# Linear-parabolic growth of an amine-poisoned skin

Dear colleague,

When hexamethyldisilazane (HMDS) hydrolyses near coated wafers, the released ammonia enters the exposed resist from above and neutralises its acid down to a depth $d$. In the model below, this depth grows linearly in time while transfer through the air controls the supply, and as the square root of time once diffusion through the neutralised skin controls it:

$$d^2+\frac{2KD}{h_g}\,d=\frac{2KDn\,t}{h_0}.$$

I derive this law, take each parameter to both of its limits, locate the crossovers and then put in numbers for a model HMDS source.

## Premises and derivation

The symbols are as follows.

- $n$ is the number density of ammonia in the air far from the wafer.
- $h_g$ is the gas transfer coefficient, a velocity. The flux to the surface is $h_g(n-n_s)$, with $n_s$ the gas density at the surface.
- $K$ is the partition coefficient: the density of free base just inside the film is $b_s=Kn_s$.
- $D$ is the diffusivity of free base in the neutralised skin.
- $h_0$ is the initial number density of acid, which is uniform and immobile.
- $t$ is the time since the acid-bearing film met the contaminated air. At $t=0$ the film holds no base.

Neutralisation is taken as fast, irreversible and one-to-one. A sharp front at depth $d$ then separates neutralised film from untouched film, and the density of free base vanishes at the front. The film thickness plays no part until the front reaches the bottom.

In the quasi-steady approximation the base profile across the skin is linear. The flux $J$ through the air equals the flux through the skin:

$$J=h_g\left(n-\frac{b_s}{K}\right)=\frac{D\,b_s}{d}.$$

Eliminating $b_s$ gives two resistances in series,

$$J=\frac{n}{1/h_g+d/(KD)}.$$

Each arriving molecule consumes one acid at the front, so $h_0\,\mathrm{d}d/\mathrm{d}t=J$. Separating variables and integrating from $d=0$ at $t=0$,

$$\frac{d}{h_g}+\frac{d^2}{2KD}=\frac{n\,t}{h_0}.$$

Multiplication by $2KD$ gives the stated law.

## Dimensional analysis

Count length, time and number of molecules as three independent dimensions. The seven quantities $d,n,h_g,K,D,h_0,t$ then form four dimensionless groups. A convenient choice is $K$ itself together with

$$\delta=\frac{h_g d}{KD},\qquad \tau=\frac{h_g^2\,n\,t}{KD\,h_0},\qquad \varepsilon=\frac{Kn}{h_0}.$$

The corresponding units of length and time are

$$\ell=\frac{KD}{h_g},\qquad t_*=\frac{h_0\,\ell}{h_g n}.$$

Write depth inside the film as $\ell\xi$ and free-base density as $Kn\,u$. The full diffusion problem, without the quasi-steady approximation, becomes

$$\varepsilon\,u_\tau=u_{\xi\xi},\qquad -u_\xi(0)=1-u(0),\qquad u(\delta)=0,\qquad \frac{\mathrm{d}\delta}{\mathrm{d}\tau}=-u_\xi(\delta).$$

The separate group $K$ has dropped out, so $\delta$ depends on $\tau$ and $\varepsilon$ alone. Setting $\varepsilon=0$ removes one more group and returns the quasi-steady law:

$$\delta+\tfrac12\delta^2=\tau,\qquad \delta=\sqrt{1+2\tau}-1.$$

In this limit $K$ and $D$ enter through the permeability $P=KD$, and $n$, $t$ and $h_0$ enter through the reduced dose $s=nt/h_0$, which has the dimension of time. Depth data that obey the quasi-steady law therefore cannot separate $K$ from $D$.

## The two regimes and their corrections

For $\tau\ll1$, expansion of the square root gives

$$\delta=\tau-\tfrac12\tau^2+\tfrac12\tau^3-\dots,\qquad d=h_g s-\frac{h_g^3s^2}{2P}+\dots$$

The leading term is supply through the air. The correction is negative because the young skin already adds resistance.

For $\tau\gg1$,

$$\delta=\sqrt{2\tau}-1+\frac{1}{2\sqrt{2\tau}}-\dots,\qquad d=\sqrt{2Ps}-\frac{P}{h_g}+\dots$$

The leading term is diffusion through the skin. The air resistance survives as a constant offset $-\ell$: the absolute lag behind the parabola tends to a constant, while the relative lag decays as $1/\sqrt{2\tau}$.

Each parameter, taken to its limits with the others held fixed, leads to one of these two forms.

| Parameter | Small value | Large value | Asymptotes cross at |
|---|---|---|---|
| $h_g$ | linear | parabolic | $h_g=\sqrt{2P/s}$ |
| $K$ or $D$, through $P$ | parabolic | linear | $P=h_g^2s/2$ |
| $n$ or $t$, through $s$ | linear | parabolic | $s=2P/h_g^2$ |
| $h_0$ | parabolic | linear | $h_0=h_g^2nt/(2P)$ |

"Linear" stands for $d=h_gs-h_g^3s^2/(2P)$, and "parabolic" for $d=\sqrt{2Ps}-P/h_g$, each to its leading correction. A very permeable resist thus does not poison without bound at fixed dose: its depth saturates at $h_gs$. Likewise, ever faster gas transfer brings the depth up to $\sqrt{2Ps}$ and no further. These statements belong to the quasi-steady law. The limits of large $n$, small $h_0$ and large $K$ also change $\varepsilon$, and I return to them below.

## Where the crossovers lie

Three natural definitions of the crossover give three different points.

1. The air and skin resistances are equal at $\delta=1$, which is $\tau=3/2$.
2. The two leading asymptotes cross at $\tau=\sqrt{2\tau}$, which is $\tau=2$. The actual depth there is $\delta=\sqrt5-1$.
3. The linear and quadratic terms of the growth law are equal at $\delta=2$, which is $\tau=4$.

The local exponent of growth follows by differentiating the law:

$$p=\frac{\mathrm{d}\ln d}{\mathrm{d}\ln t}=\frac{2+\delta}{2(1+\delta)}.$$

It falls from 1 to 1/2 and equals 3/4 at $\delta=1$, so the first definition also marks the midpoint of the exponent.

The same derivative fixes all the sensitivities. Since $d=\ell\,\delta(\tau)$, the logarithmic derivatives of $d$ are

- $p$ with respect to $n$ and $t$, and $-p$ with respect to $h_0$;
- $1-p=\delta/[2(1+\delta)]$ with respect to $K$ and $D$;
- $2p-1=1/(1+\delta)$ with respect to $h_g$.

The width of the crossover can be stated without a series. Dividing each leading asymptote by the depth from the full quasi-steady law gives

$$\frac{h_gs}{d}=1+\frac{\delta}{2},\qquad \frac{\sqrt{2Ps}}{d}=\sqrt{1+\frac{2}{\delta}}.$$

Both asymptotes overestimate the depth. For a tolerated relative excess $f$, the linear law serves for $\delta\le2f$ and the parabolic law for $\delta\ge2/[f(2+f)]$. With $f=$ 0.1 these bounds are $\delta=$ 0.200 and $\delta=$ 9.52. The corresponding times differ by a factor of 249. Between them, use the full quadratic.

## When the quasi-steady profile is justified

Multiply the diffusion equation by $1+\xi$ and integrate over the skin. Two integrations by parts, with the boundary conditions above, give

$$\int_0^\delta(1+\xi)\,u_{\xi\xi}\,\mathrm{d}\xi=1-(1+\delta)\frac{\mathrm{d}\delta}{\mathrm{d}\tau}.$$

The left side equals $\varepsilon\int_0^\delta(1+\xi)u_\tau\,\mathrm{d}\xi$. Because $u$ vanishes at the front, the time derivative can be taken outside the integral. Integration over time then yields

$$\delta+\tfrac12\delta^2+\varepsilon\int_0^\delta(1+\xi)\,u\,\mathrm{d}\xi=\tau.$$

This holds for every $\varepsilon$ within the sharp-front model. The maximum principle gives $u\ge0$, so the quasi-steady law is an upper bound on the depth. The added integral accounts for free base stored in the skin.

To find the small parameter, use the coordinate $y=\xi/\delta$. The time-derivative term then carries the factor $\varepsilon\delta\,\mathrm{d}\delta/\mathrm{d}\tau$, which at leading order is

$$\beta=\frac{\varepsilon\delta}{1+\delta}=\frac{b_s}{h_0}.$$

The profile is therefore nearly linear when the free-base density at the surface is small compared with the acid density. Inserting the linear profile $u=(\delta-\xi)/(1+\delta)$ into the integral gives the first correction:

$$\tau=\delta+\frac{\delta^2}{2}+\varepsilon\,\frac{\delta^2(3+\delta)}{6(1+\delta)}.$$

At fixed time, the relative reduction in depth is

$$\frac{\varepsilon\,\delta(3+\delta)}{6(1+\delta)^2}=\beta\,\frac{3+\delta}{6(1+\delta)},$$

with $\delta$ taken from the quasi-steady law. Its derivative with respect to $\delta$ has the sign of $3-\delta$. The reduction therefore peaks at $\delta=3$, where it is $3\varepsilon/16$, and tends to $\varepsilon/6$ for thick skins.

This separates parameters that the quasi-steady law had merged:

- **Large $K$ at fixed $D$.** Although $\varepsilon$ grows, $\delta$ falls, and $\beta$ tends to $n h_g d/(Dh_0)$, which does not contain $K$. With $d=h_gnt/h_0$ this is $h_g^2n^2t/(Dh_0^2)$. The linear law survives if this number is small.
- **Large $D$ at fixed $K$.** Now $\beta$ tends to zero, and the linear law is approached without a storage correction.
- **Small $K$ or small $D$.** The skin becomes thick in units of $\ell$, and $\beta$ tends to $\varepsilon$. Small $K$ makes $\varepsilon$ vanish; small $D$ leaves it unchanged.
- **Large $n$ or small $h_0$.** Both $\delta$ and $\varepsilon$ grow, so the parabolic law requires $Kn\ll h_0$ as a separate condition.

The last case can be followed to large $\varepsilon$ when $h_g\to\infty$, so that the surface stays at $b_s=Kn$. The diffusion problem then has the similarity solution

$$d=2\lambda\sqrt{Dt},\qquad \sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

For small $\varepsilon$ the left side is $2\lambda^2(1+2\lambda^2/3+\dots)$. Hence $\lambda^2=\tfrac12\varepsilon(1-\varepsilon/3+\dots)$, and the depth is reduced by the fraction $\varepsilon/6$, in agreement with the limit above. For large $\varepsilon$ the error function tends to 1. With $\Lambda=\ln(\varepsilon/\sqrt\pi)$,

$$\lambda^2=\Lambda-\tfrac12\ln\Lambda+\dots$$

The depth still grows as $\sqrt t$, but its dependence on $n$ has weakened from a square root to the square root of a logarithm.

## Numbers for an HMDS source

Complete hydrolysis releases one ammonia molecule per HMDS molecule:

$$\mathrm{(CH_3)_3Si{-}NH{-}Si(CH_3)_3+2\,H_2O\rightarrow2\,(CH_3)_3SiOH+NH_3}.$$

Consider a well-mixed enclosure in steady state, with ammonia-free air entering and no loss of ammonia except through the outgoing air. If HMDS hydrolyses at mass rate $\dot m$, has molecular mass $M$, and the volume flow of air is $Q$, then

$$n=\frac{\dot m}{MQ}.$$

Uptake by the wafers is left out of this balance. I take an assumed hydrolysis rate of 3 × 10⁻⁶ g/s, an assumed air flow of 0.03 m³/s and $M=$ 161.4 amu. The result is $n=$ 3.73 × 10¹¹ cm⁻³.

For a model resist and its air layer, the assumed parameters are $h_g=$ 0.5 cm/s, $K=$ 10⁴, $D=$ 5 × 10⁻¹¹ cm²/s, $h_0=$ 5 × 10¹⁹ cm⁻³ and a film thickness of 100 nm. They give

- $\ell=$ 10 nm and $t_*=$ 268 s;
- equal resistances at 402 s, and crossing asymptotes at 536 s;
- $\varepsilon=$ 7.46 × 10⁻⁵, so that the largest first-order relative reduction by storage, $3\varepsilon/16$, is 1.40 × 10⁻⁵.

All the depths that follow are results of this model.

| Delay (s) | $\tau$ | $d$ (nm) | Linear asymptote (nm) | Parabolic asymptote (nm) | Exponent $p$ |
|---|---|---|---|---|---|
| 60 | 0.224 | 2.03 | 2.24 | 6.69 | 0.916 |
| 600 | 2.24 | 13.4 | 22.4 | 21.2 | 0.714 |
| 3600 | 13.4 | 42.8 | 134 | 51.8 | 0.595 |

The first delay ends with the air as the larger resistance, the last with the skin as the larger one. In all three rows the front is still inside the film. The leading corrections work at the two ends: $\tau-\tau^2/2$ gives 1.99 nm for the first row, and $\sqrt{2\tau}-1$ gives 41.8 nm for the last.

The full quasi-steady law is compared with its two leading asymptotes as the delay varies, with $\ell=$ 10 nm and $t_*=$ 268 s held fixed. The depth stays below both lines, following the linear one at short delays and approaching the parabolic one at long delays. Its relative distance from the lower asymptote is greatest where the two cross, at 536 s.

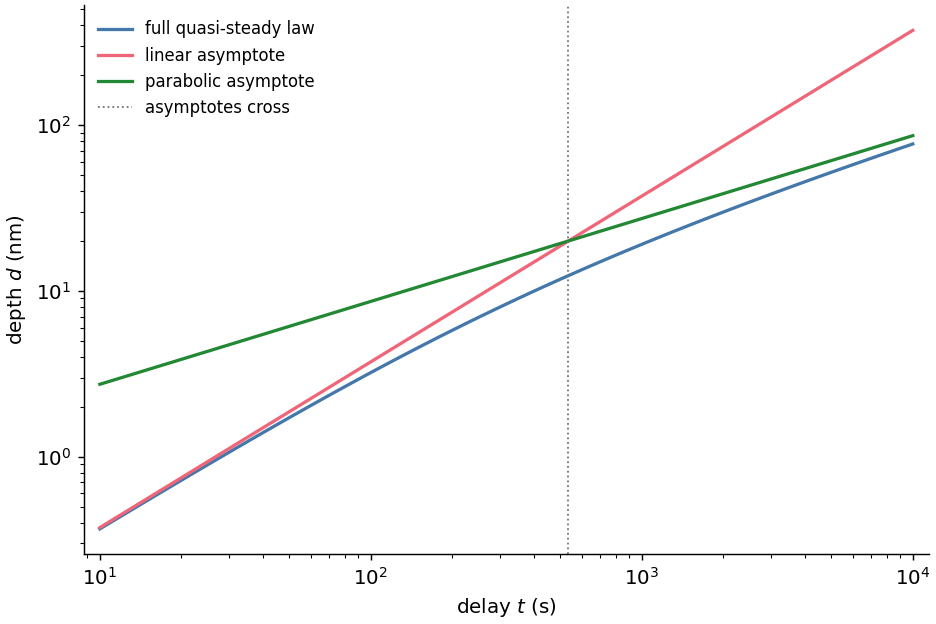

For a delay of 600 s, the next table shows the value at which each parameter alone would put the system at the crossing of the asymptotes, $\tau=2$.

| Parameter | Model value | Crossover value |
|---|---|---|
| $n$ (cm⁻³) | 3.73 × 10¹¹ | 3.33 × 10¹¹ |
| $h_g$ (cm/s) | 0.5 | 0.473 |
| $K$ | 10⁴ | 1.12 × 10⁴ |
| $D$ (cm²/s) | 5 × 10⁻¹¹ | 5.60 × 10⁻¹¹ |
| $h_0$ (cm⁻³) | 5 × 10¹⁹ | 5.60 × 10¹⁹ |

At this delay the logarithmic sensitivities of the depth are 0.714 to $n$, 0.427 to $h_g$ and 0.286 to $K$ or $D$. Doubling the air flow at fixed $h_g$ halves $n$ and reduces the depth from 13.4 nm to 8.00 nm.

If you can tolerate a skin of 5 nm, the growth law limits the delay to 168 s at the model's ammonia density. Alternatively, for a fixed delay of 600 s it limits the HMDS hydrolysis rate to

$$\dot m_{\max}=\frac{MQh_0}{t}\left(\frac{d}{h_g}+\frac{d^2}{2KD}\right),$$

which is 8.38 × 10⁻⁷ g/s here.

## A plot that separates the resistances

Divide the integrated law by $d$:

$$\frac{t}{d}=\frac{h_0}{h_gn}+\frac{h_0}{2KDn}\,d.$$

If you measure the depth at several delays under constant $n$, plot $t/d$ against $d$. The model predicts a straight line with intercept 26.8 s/nm and slope 1.34 s/nm². The intercept measures the air resistance and the slope the skin resistance. Their ratio, intercept over slope, is $2\ell$ and requires neither $n$ nor $h_0$.

With $n$ and $h_0$ known, the intercept yields $h_g$ and the slope yields the product $KD$. To separate $K$ from $D$ you need a measurement outside the quasi-steady law, such as the equilibrium uptake of ammonia in a fully neutralised film, which gives $K$ directly as the ratio of free-base density to gas density.